APPENDIX. ELECTRONIC COUPLING OF TWO OXIDE DEFECT SITES FROM THE INTENSITY OF THEIR CHARGE-TRANSFER BAND

1. Model and conventions

One electron is shared by two inequivalent defect sites, a and b, in a model memory oxide. Light moves it from one site to the other. The intensity of this charge-transfer band determines the electronic coupling H once the distance between the sites is known. Two orbitals are enough to show the relation in closed form.

The site states |a⟩ and |b⟩ are real and orthonormal. They are the diabatic states: each keeps its charge distribution when the lattice moves. Their centroids lie a distance r apart on the x axis, with the origin halfway between them. For a given lattice configuration, Δ > 0 is the energy of b minus that of a. The phases are chosen so that H > 0. In the order a, b the Hamiltonian and the position operator are

A = [[−Δ/2, H], [H, Δ/2]],
X = [[−r/2, 0], [0, r/2]].

The zero off-diagonal elements of X express the central premise: the diabatic transition dipole vanishes. The electronic dipole operator is −eX, with e > 0.

Wavenumbers are written ν = E/(hc), where E is a transition energy, and the coupling in the same unit is η = H/(hc). The molar absorptivity ε is decadic and refers to the concentration of pairs. The full width of the band at half its maximum is w.

2. Transition dipole at one lattice configuration

The square of A is (Δ²/4 + H²) times the unit matrix. The eigenvalues are therefore −E/2 and +E/2, with

E = √(Δ² + 4H²).

Define the angle θ by cos 2θ = Δ/E and sin 2θ = 2H/E. The eigenstates are

|1⟩ = cos θ |a⟩ − sin θ |b⟩, with energy −E/2,
|2⟩ = sin θ |a⟩ + cos θ |b⟩, with energy +E/2.

The matrix element of the position is

⟨1|X|2⟩ = −(r/2) sin 2θ = −rH/E.

The magnitude of the transition dipole is thus |μ₁₂| = erH/E, or

H = |μ₁₂| E/(er) = |μ₁₂| hcν/(er).   (1)

This is the Mulliken-Hush relation. No expansion in H/Δ has been made. For a symmetric pair, reached as Δ → 0, it gives |μ₁₂| = er/2 and E = 2H.

The commutator shows why Δ drops out of the product |μ₁₂|E:

AX − XA = rH [[0, 1], [−1, 0]].

A rotation of the two real basis states leaves this antisymmetric matrix unchanged. Its element between |1⟩ and |2⟩ is therefore rH for every Δ. The same element equals −E⟨1|X|2⟩, because the two states are eigenstates of A. Changes in the site offset alter the transition energy and the transition dipole, but leave their product fixed.

The rise of the transition energy and the fall of the transition dipole mirror each other about the level line of their product. Both stay close to their symmetric-pair values while Δ is well below 2H; far above it, the energy grows in proportion to Δ and the dipole falls as 1/Δ. The curves are plotted against Δ/(2H) at fixed H and r, each divided by its value for the symmetric pair.

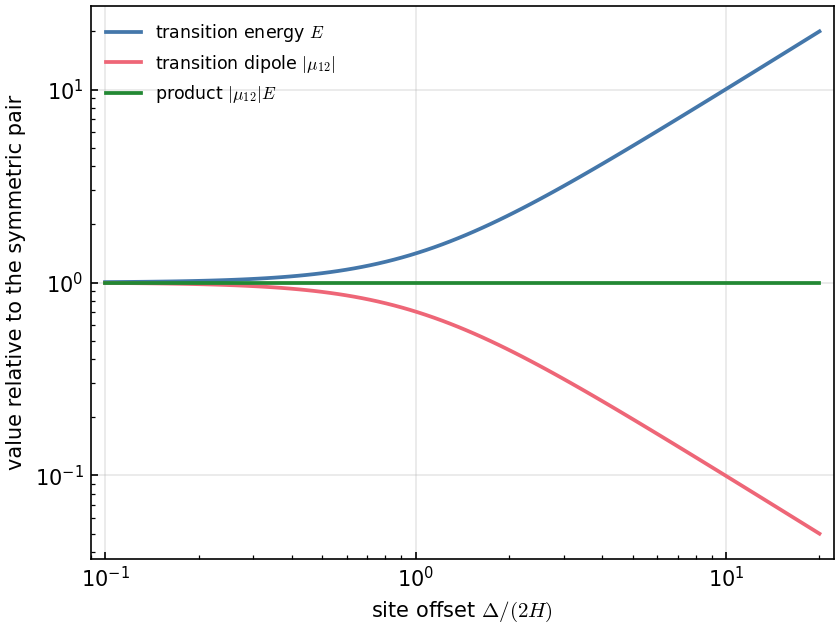

3. Numbers for three configurations

The model pair has an assumed coupling η = 800 cm⁻¹ and an assumed distance r = 5 Å. Its band has an assumed maximum at ν_m = 12000 cm⁻¹ and an assumed width w = 3000 cm⁻¹. Three lattice configurations are chosen so that their transitions fall at the maximum and at the two half-height points. The offset follows from Δ/(hc) = √(ν² − 4η²). Diagonalising A for each configuration gives the following values.

Lower half-height point: ν = 10500 cm⁻¹; Δ/(hc) = 10377 cm⁻¹; |μ₁₂| = 1.83 D; |μ₁₂|ν/(er) = 800.0 cm⁻¹.

Band maximum: ν = 12000 cm⁻¹; Δ/(hc) = 11893 cm⁻¹; |μ₁₂| = 1.60 D; |μ₁₂|ν/(er) = 800.0 cm⁻¹.

Upper half-height point: ν = 13500 cm⁻¹; Δ/(hc) = 13405 cm⁻¹; |μ₁₂| = 1.42 D; |μ₁₂|ν/(er) = 800.0 cm⁻¹.

The dipole falls as the transition energy rises, and the last entry returns the coupling in each row.

4. From transition dipole to absorptivity

The pairs are independent and randomly oriented, and each starts in state |1⟩. The light is weak and its wavelength is long compared with r. The host is transparent, with a real refractive index n that is constant across the band. The field acting on a pair is f times the macroscopic field, whose amplitude is F.

For an angle χ between the field and the pair axis, Fermi's golden rule gives the transition rate

(π/(2ħ²)) f²F² |μ₁₂|² cos²χ δ(ω − ω₁₂),

where ω is the angular frequency of the light and ω₁₂ = E/ħ. The average of cos²χ over random orientations is 1/3. Multiplying the rate by ħω gives the absorbed power, and dividing by the light intensity nε₀cF²/2 gives the cross section σ. Since ωδ(ω − ω₁₂) = νδ(ν − ν₁₂), with ν₁₂ the wavenumber of the transition,

σ(ν) = g (2π²/(3ε₀hc)) |μ₁₂|² ν δ(ν − ν₁₂), with g = f²/n.

The decadic molar absorptivity is ε = N_A σ/ln 10, where N_A is the Avogadro constant. Integration over the line gives

∫ ε(ν)/ν dν = gK|μ₁₂|², with K = 2π²N_A/(3 ln 10 ε₀hc).   (2)

Numerically, K = 108.9 M⁻¹ cm⁻¹ D⁻².

The model oxide has an assumed refractive index n = 2. The Lorentz local field is taken as a further premise, so f = (n² + 2)/3 = 2.00 and g = 2.00. Setting g = 1 gives the convention without a medium correction.

5. A band with a closed form

The lattice is static during absorption, and different pairs have different offsets Δ. The values of H and r are common to all pairs. Let P(ν) be the normalised distribution of their transition wavenumbers. Equation (1) gives |μ₁₂| = erη/ν, so adding the lines of all pairs yields

ε(ν) = gKν P(ν) (erη/ν)² = gK(erη)² P(ν)/ν.   (3)

Multiplication by ν and integration give

∫ ν ε(ν) dν = gK(erη)².   (4)

Within these premises, (4) holds for any distribution P whose support lies at ν ≥ 2η. The first moment of the absorptivity therefore measures the coupling without requiring a particular band shape.

To obtain a Gaussian absorptivity, choose

P(ν) = (ν/ν_m) G(ν),
G(ν) = exp[−4 ln 2 (ν − ν_m)²/w²]/Z,

for |ν − ν_m| ≤ 3w, and P = 0 outside this window. The lower edge of the window, 3000 cm⁻¹, lies above the smallest possible transition wavenumber, 2η = 1600 cm⁻¹. Every transition in the window therefore belongs to a real offset Δ. The normalising constant is

Z = w √(π/(4 ln 2)) erf(6√(ln 2)).

Because G is normalised and symmetric about ν_m, its mean is ν_m. This also makes P normalised. Substitution in (3) gives ε(ν) = gK(erη)² G(ν)/ν_m, which is a Gaussian within the window. Its maximum is

ε_m = gK(erη)²/(ν_m Z).   (5)

For the model pair, ε_m = 2097 M⁻¹ cm⁻¹.

The error function in Z differs from 1 by 1.6 × 10⁻¹². Replacing it by 1 and solving (5) for η gives

η = (C/r) √(ε_m ν_m w/g), with C = (1/e) √(√(π/(4 ln 2))/K).   (6)

When ε_m is in M⁻¹ cm⁻¹, ν_m and w are in cm⁻¹, and r is in Å, the numerical coefficient is C = 0.0206. With g = 1, equation (6) becomes

H/(hc) = 0.0206 √(ε_m ν_m w)/r,   (7)

which is the general Mulliken-Hush expression for a Gaussian band.

6. Comparison with the general statement

Insertion of the model's ε_m, ν_m, w and g in (6) returns η = 800.0 cm⁻¹, the coupling with which the model began. The peak formula thus reproduces the two-site result even though the transition dipole varies across the band. The reason is the first moment in (4): for a symmetric absorptivity it equals ν_m times the band area.

A second route first extracts a dipole from the band through (2), and then inserts that dipole and ν_m in (1). The extracted quantity is the root-mean-square dipole of the ensemble. For the Gaussian absorptivity this route gives

η′ = η √(ν_m ⟨1/ν⟩),

where the angle brackets denote an average over G. Jensen's inequality gives ⟨1/ν⟩ > 1/⟨ν⟩ = 1/ν_m for a distribution of nonzero width. The result is therefore larger than η. In the model the excess is 0.58 percent. It arises from pairing an average dipole with a single transition wavenumber, whereas (1) pairs the two quantities configuration by configuration.

The band maximum must also be distinguished from the mean transition wavenumber. The latter is an average over P, which contains the additional factor ν/ν_m. With the window extended to the whole line in the Gaussian integrals, the mean lies above ν_m by w²/(8 ln 2 ν_m), or 135 cm⁻¹ for the model.

The medium factor enters as a square root. If (7), which has g = 1, is applied to the absorptivity of the model oxide, it gives 1131 cm⁻¹. This is √g times the coupling of the model. The refractive index and the local-field convention are therefore part of the conversion from intensity to coupling.

7. Which distance and which dipole

The distance r belongs to the diabatic states. The dipole change between the eigenstates has magnitude

|Δμ| = er cos 2θ = erΔ/E.

Together with the transition dipole it satisfies

(er)² = |Δμ|² + 4|μ₁₂|².   (8)

Equation (8) recovers the diabatic distance from the two adiabatic dipoles. At the band maximum of the model, |Δμ|/e is 4.955 Å. Using this shorter length in place of r in (1) multiplies the inferred coupling by E/Δ = 1.009.

The premise of a vanishing diabatic transition dipole can be tested within the same two-state space. Let ⟨a|X|b⟩ = s, with s real, and leave the diagonal elements of X unchanged. The matrix element between the eigenstates becomes

⟨1|X|2⟩ = −(rH − sΔ)/E.

The right-hand side of (1) then yields

|μ₁₂| E/(er) = |H − sΔ/r|.   (9)

The added dipole enters multiplied by Δ, so a small s can matter when Δ is much larger than H. An assumed s = 0.05 Å changes the coupling inferred at the band maximum from 800 cm⁻¹ to 681 cm⁻¹. An s of the opposite sign raises the inferred value by the same amount.

Equation (9) also shows what the intensity determines. When s = 0, it fixes the product rH, and an independent value of r then gives H. When s is not zero, the intensity at one configuration fixes the magnitude of rH − sΔ, and a value of r alone no longer separates the coupling from the diabatic transition dipole.